Question: How far does the sixth-power levelling of an imprint residual layer reach?

I press a flexible glass stamp, 0.2 mm thick, onto a filled resist layer of mean thickness h₀ = 100 nm on a flat wafer. My notes say that a thickness ripple of wavenumber k decays at the rate Bh₀³k⁶/(12μ), where B is the bending stiffness of the stamp and μ the resist viscosity. Where does k⁶ come from, when does it give way to another power, and what length is levelled in 10 s?

Answer

The sixth power is the long-wave limit, kd ≪ 1, with d the stamp thickness. For kd ≫ 1 the rate goes as k³ and no longer depends on d.

PREMISES

The wafer is rigid, the resist is Newtonian and incompressible, and inertia is neglected. The stamp is linearly elastic and flat when unloaded. The ripple η cos kx is small (η ≪ h₀) and uniform along y, so the stamp is in plane strain with modulus E′ = E/(1 − ν²) and B = E′d³/12. A uniform imprint pressure has no gradient and drops out.

I take kh₀ → 0 at fixed kd. The film's shear stress on the stamp is kh₀/2 times the pressure amplitude, and a stamp face sliding at speed U changes the thickness at a rate kh₀U/2. Both vanish in this limit.

DIMENSIONAL ANALYSIS

The rate Γ can depend on E′, μ, d, h₀ and k. Six quantities in three dimensions leave three groups:

Γμ/E′ = F(kd, kh₀).

THE FILM

With no slip at either face, the velocity is −(∂p/∂x) z(h − z)/(2μ), and its integral over the gap is the flux −h³(∂p/∂x)/(12μ). Volume conservation, linearised, gives

∂h/∂t = (h₀³/12μ) ∂²p/∂x².

If the stamp answers a ripple η with a pressure amplitude P = Kη, then Γ = Kk²h₀³/(12μ). A thin plate has K = Bk⁴, which gives k⁶: four powers from bending, two from flow.

THE STAMP AT ANY THICKNESS

Measure Z from the free face towards the film and use the Airy stress function f(Z) cos kx, with (d²/dZ² − k²)²f = 0. The free face requires f = f′ = 0. The film face has no shear and carries pressure P, so f′ = 0 and f = P/k² there. With s = kZ, κ = kd, S = sinh κ and C = cosh κ, the solution is

f = (P/k²) [(S + κC)(sinh s − s cosh s) + κS s sinh s]/(S² − κ²).

Hooke's law gives the film face a displacement f‴/(E′k²) along Z, which is −2P/(E′kg). The minus sign means that pressure opens the gap. Hence K = E′kg/2 and

Γ = E′(kh₀)³ g(kd)/(24μ),
g(κ) = (sinh²κ − κ²)/(sinh κ cosh κ + κ).

Since g′ = 2κ² sinh²κ/(sinh κ cosh κ + κ)² > 0, shorter ripples decay faster.

THE TWO REGIMES

Thin stamp or long ripple, kd ≪ 1: g ≈ (κ³/6)(1 − κ²/5), so
Γ ≈ [Bh₀³k⁶/(12μ)] (1 − k²d²/5).

Thick stamp or short ripple, kd ≫ 1: g ≈ 1 − (2 + 4κ + 4κ²)e^(−2κ), so
Γ ≈ E′h₀³k³/(24μ), with an exponentially small correction.

The leading forms cross where κ³/6 = 1, at kd = 6^(1/3). There g = 0.503.

LEVELLED LENGTH

Define ℓ by Γ(k = 1/ℓ) t = 1. Ripples with 1/k < ℓ have then fallen below 1/e of their initial height. The corresponding wavelength is 2πℓ.

Late: ℓ ≈ ℓ₆[1 − d²/(30ℓ₆²)], where ℓ₆ = (Bh₀³t/(12μ))^(1/6). It scales as √(dh₀) (E′t/μ)^(1/6).

Early: ℓ ≈ ℓ₃ = h₀(E′t/(24μ))^(1/3), independent of d. Its leading relative correction is −(2 + 4κ + 4κ²)e^(−2κ)/3 at κ = d/ℓ₃.

Setting ℓ₆ = ℓ₃ gives the crossover time

tₓ = 4μd³/(E′h₀³).

Large t, E′ or h₀, or small d or μ, leads to the sixth-power regime.

NUMBERS FOR YOUR STAMP

I assume E = 70 GPa, ν = 0.2 and μ = 0.01 Pa s, so the results belong to this model. Then B = 0.0486 J and tₓ = 4.39 ms.

Decay times 1/Γ, with the bare k⁶ value in brackets:
Wavelength 10 mm: 4.02 × 10⁴ s (4.01 × 10⁴ s)
Wavelength 1 mm: 0.0558 s (0.0401 s)
Wavelength 0.1 mm: 1.33 × 10⁻⁵ s (4.01 × 10⁻⁸ s)

The crossover wavelength is 0.692 mm. The shortest ripple listed has kh₀ = 0.00628.

After 10 s, ℓ₆ = 0.399 mm. The finite-thickness correction lowers it by 0.84%, and solving Γt = 1 with the full g gives ℓ = 0.396 mm, a wavelength of 2.49 mm. After 0.1 ms, the early law gives ℓ₃ = 31.2 µm.

The decay time 1/Γ is plotted against the wavelength 2π/k, with d = 0.2 mm, h₀ = 100 nm, E = 70 GPa, ν = 0.2 and μ = 0.0100 Pa s held fixed. The full result approaches the k⁶ law at long wavelengths and the k³ law at short ones, and lies above both around the crossover at 0.692 mm. It meets the line t = 10 s at a wavelength of 2.49 mm, on the sixth-power side.

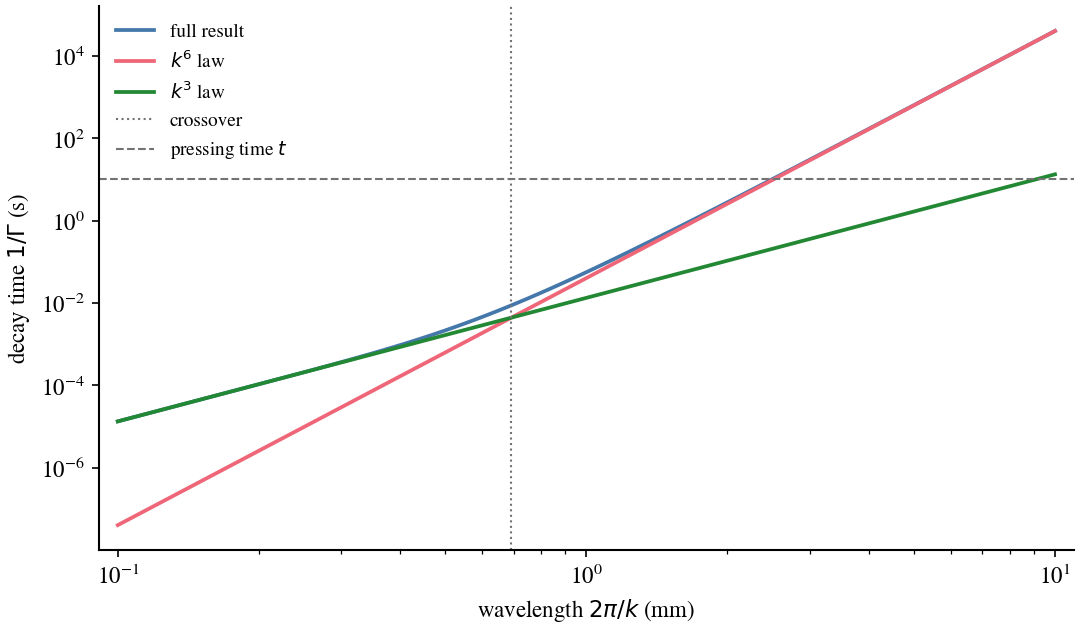

At t = 10 s, changing one parameter at a time puts the crossover at:
d = 2.63 mm
h₀ = 7.60 nm
μ = 22.8 Pa s
E′ = 32 MPa

Your stamp lies on the sixth-power side of all four, so at this time doubling h₀ lengthens ℓ by a factor close to √2.